## What gravity alone can calibrate in a tilt module

A capacitive accelerometer at rest is modelled as linear and noise-free: $\mathbf y=M\mathbf a+\mathbf b$, with $M$ invertible and $\mathbf a$ the specific force in housing axes 1, 2, 3. Calibration uses unknown orientations at fixed temperature, with only $|\mathbf a|=g$ known. Eliminating $\mathbf a$ gives

$$(\mathbf y-\mathbf b)^TS^{-1}(\mathbf y-\mathbf b)=g^2,\qquad S=MM^T.$$

This ellipsoid fixes $\mathbf b$ and the symmetric $S$: three plus six parameters. Replacing $M$ by $MQ$ and $\mathbf a$ by $Q^T\mathbf a$, with $Q$ orthogonal, preserves the readings and $|\mathbf a|$. Conversely, $M'M'^T=S$ makes $M^{-1}M'$ orthogonal, so this is the whole ambiguity.

A quadric has ten coefficients up to scale, and each orientation imposes one linear condition. Eight or fewer leave a continuous family of ellipsoids, so **at least nine orientations are needed**. Nine independent conditions suffice. For $\mathbf a^TA\mathbf a+\mathbf c\cdot\mathbf a+d=0$, the six axial directions force $\mathbf c=0$ and $A_{ii}=-d/g^2$; one oblique direction in each coordinate plane then eliminates the off-diagonal elements. Only the sphere survives, and its image is the ellipsoid. Independence means a nonzero minor, analytic in the angles, so it holds for generic orientations.

### Question

A model module is calibrated at $T_1$ = 293 K, where $M=sI$ is assumed. By convention it reports $\hat{\mathbf a}=S^{-1/2}(\mathbf y-\mathbf b)$, using the positive symmetric root, and the tilt $\arctan(\hat a_1/\hat a_3)$. The true input is $\mathbf a=g(\sin\theta,0,\cos\theta)$ with $\theta=\pi/6$.

Warming to $T_2$ = 353 K produces one of the five changes tabulated below. Each has size $\eta=\kappa(T_2-T_1)$ = 0.00600, with an assumed $\kappa$ = 10⁻⁴ K⁻¹. Predict the tilt error $\delta$, reported minus true, with the old calibration and after recalibration at $T_2$.

### Reasoning

At $T_2$ write $M=s(I+E)$, with an offset shift $sg\beta$ in channel 1. The old calibration returns $(I+E)\mathbf a+g\beta\,\mathbf e_1$. Its component transverse to $\mathbf a$ gives, to first order,

$$\delta_{\rm old}\simeq\beta\cos\theta+(E_{11}-E_{33})\sin\theta\cos\theta+E_{13}\cos^2\theta-E_{31}\sin^2\theta.$$

Recalibration finds the new $\mathbf b$ and $S\simeq s^2(I+E+E^T)$. It removes the offset and the symmetric part of $E$, leaving

$$\delta_{\rm new}\simeq\tfrac12(E_{13}-E_{31}).$$

Offset and gain errors should therefore vanish, a die rotation should survive whole, and a one-way cross-coupling should leave $\pm\eta/2$.

### Calculation

With $N=I+E$ and no expansion,

$$\delta_{\rm old}=\arctan\frac{N_{11}\sin\theta+N_{13}\cos\theta+\beta}{N_{31}\sin\theta+N_{33}\cos\theta}-\theta.$$

After recalibration, the polar decomposition $M=S^{1/2}Q$ gives $\hat{\mathbf a}=Q\mathbf a$. Here $Q$ rotates about axis 2, with $Q_{13}=-Q_{31}=\sin\delta_{\rm new}$. Requiring $MQ^T$ to be symmetric and positive gives, independently of $\theta$,

$$\delta_{\rm new}=\arctan\frac{N_{13}-N_{31}}{N_{11}+N_{33}}.$$

| Change | $\delta_{\rm old}/\eta$, predicted | Calculated | $\delta_{\rm new}/\eta$, predicted | Calculated |
|---|---|---|---|---|
| Offset, $\beta=\eta$ | $\sqrt3/2$ | 0.863 | 0 | 0 |
| Gain, $E_{11}=\eta$ | $\sqrt3/4$ | 0.432 | 0 | 0 |
| Die rotation about axis 2, $N_{13}=-N_{31}=\sin\eta$ | 1 | 1.000 | 1 | 1.000 |
| Coupling, $E_{13}=\eta$ | $3/4$ | 0.748 | $1/2$ | 0.500 |
| Coupling, $E_{31}=\eta$ | $-1/4$ | -0.249 | $-1/2$ | -0.500 |

In the last case recalibration about doubles the model's error, from −0.00150 rad to −0.00300 rad, although it restores $|\hat{\mathbf a}|=g$ in every orientation. Removing the remainder requires directional information at $T_2$. For $\det M>0$, $Q$ is a proper rotation, so two known nonparallel inputs determine it through their images and their cross product.

The plot below shows $\delta/\eta$ against the true tilt for the two one-way couplings at $\eta$ = 0.00600, with the tabulated case $\theta=\pi/6$ marked. With the old calibration the errors follow $\cos^2\theta$ for $E_{13}$ and $-\sin^2\theta$ for $E_{31}$ to first order, and recalibration replaces them by the constants $\pm1/2$. It therefore reduces the size of the $E_{13}$ error and enlarges that of the $E_{31}$ error below $\theta\simeq\pi/4$, and does the reverse above.

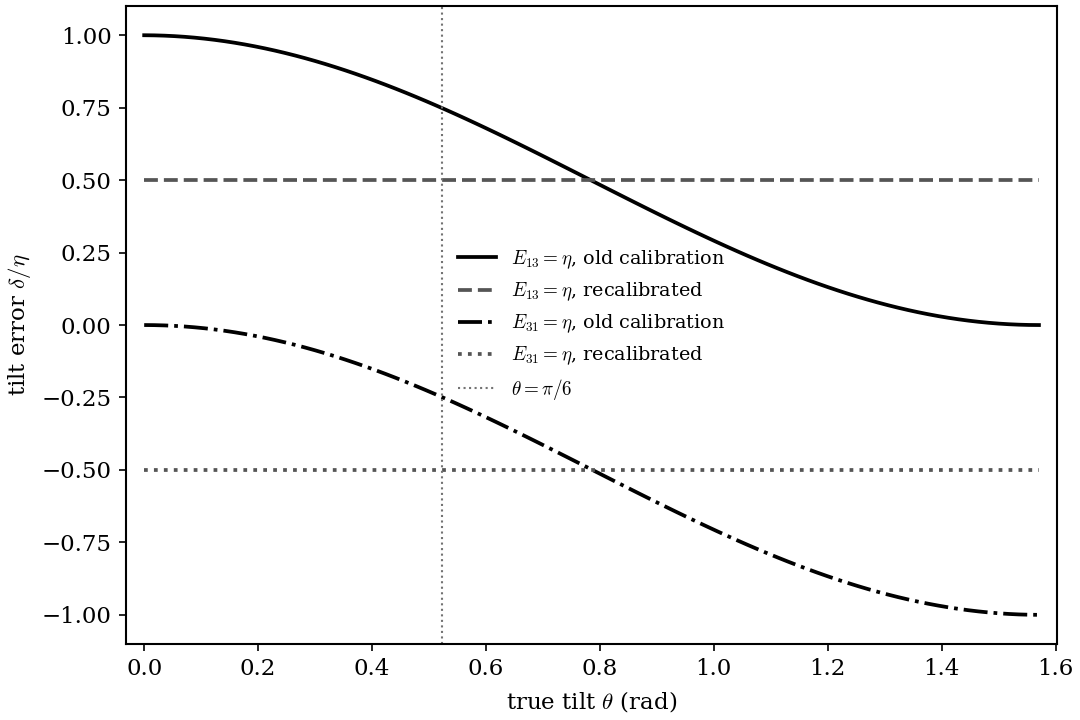

